A detector supply needs a diode that blocks 1000 V in reverse. Its leakage current must stay quiet: impact ionisation may raise it by at most 10 %. The diode is a flat p⁺n junction in a material close to silicon, and the n-type drift layer comes in three thicknesses: 100, 200 and 500 µm. The supplier holds the donor density $N$ within ±20 % of the value ordered. The depleted region must fit inside the layer at 1000 V.

Choose the thickness and $N$, then estimate the layer's ohmic resistance for 1 cm² of area.

The map below comes from a model that integrates the ionisation along the junction field. $M_n$ is the gain for electrons entering from the p⁺ side. These carriers multiply most here, so keeping $M_n \le 1.1$ covers the whole leakage. Each dashed line joins the points with the same depleted width.

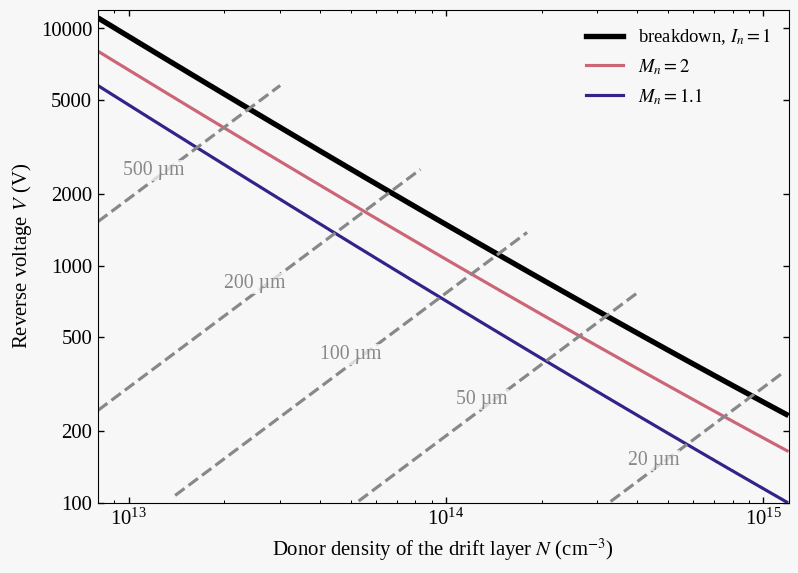

**Choosing the thickness.** Move along the horizontal line at 1000 V. To the right of a dashed line, the depleted region is narrower than that line's label; to the left of the dark blue line, the gain is below 1.1. A usable layer needs both.

For 100 µm, the dashed line meets 1000 V on the wrong side of the blue line, and even of the salmon one. No doping makes this layer work. For 200 µm, the dashed line comes first, at about $3.3\times10^{13}$ cm⁻³, and the blue line follows further right. Between them lies a usable window. The 500 µm layer would also work, but at equal doping it has 2.5 times the resistance. Take 200 µm.

**Choosing the doping.** Read the right-hand end of the window yourself. The supplier's tolerance then shrinks the window from both sides: divide the left end by 0.8 and the right end by 1.2. Orders between about 4.1 and $5.4\times10^{13}$ cm⁻³ remain safe. Resistance favours the upper part, so order

$$N = 5\times10^{13}\ \text{cm}^{-3}.$$

**Checking the margin.** At this doping, the blue line is reached near 1250 V, a margin of about 25 % in voltage. In the most heavily doped delivery, $6\times10^{13}$ cm⁻³, some 8 % remains. The most lightly doped delivery, $4\times10^{13}$ cm⁻³, tests the thickness instead: its depleted width at 1000 V is about 180 µm, leaving 20 µm spare.

The black line stands far higher, near 2500 V, but that isn't the breakdown voltage of this diode. Go straight up from the chosen doping and you cross the 200 µm line first, near 1500 V. Beyond it the layer is fully depleted, while the solid lines assume a layer thick enough for the field to fall to zero inside it. A real diode also needs protection at its edges, where the field can exceed that of a flat junction.

**Estimating the resistance.** With elementary charge $q$, electron mobility $\mu = 1420$ cm² V⁻¹ s⁻¹ and layer thickness $L = 0.020$ cm, the resistance times area is

$$\frac{L}{q\mu N}=\frac{0.020}{(1.602\times10^{-19})(1420)(5\times10^{13})}\approx 1.8\ \Omega\,\text{cm}^2.$$

A 1 cm² diode therefore has about 1.8 Ω in its drift layer, or 1.5 to 2.2 Ω across the doping tolerance. This is the value before injected holes add to the conduction in forward bias.

**What does quietness cost?** Suppose each layer could be cut exactly to its depleted width $W$. At fixed voltage $W\propto N^{-1/2}$, so the resistance $W/(q\mu N)$ varies as $N^{-3/2}$. Compare the dopings at which the black and blue lines pass 1000 V, and raise their ratio to the power 3/2. You should find a factor of about four: that is the resistance paid for moving from the edge of breakdown to a gain of 1.1, with the blocking voltage unchanged.

**Choice:** 200 µm, $5\times10^{13}$ cm⁻³, with about 25 % voltage margin at the nominal doping and 8 % at its upper limit.

The run behind this took 0.08 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
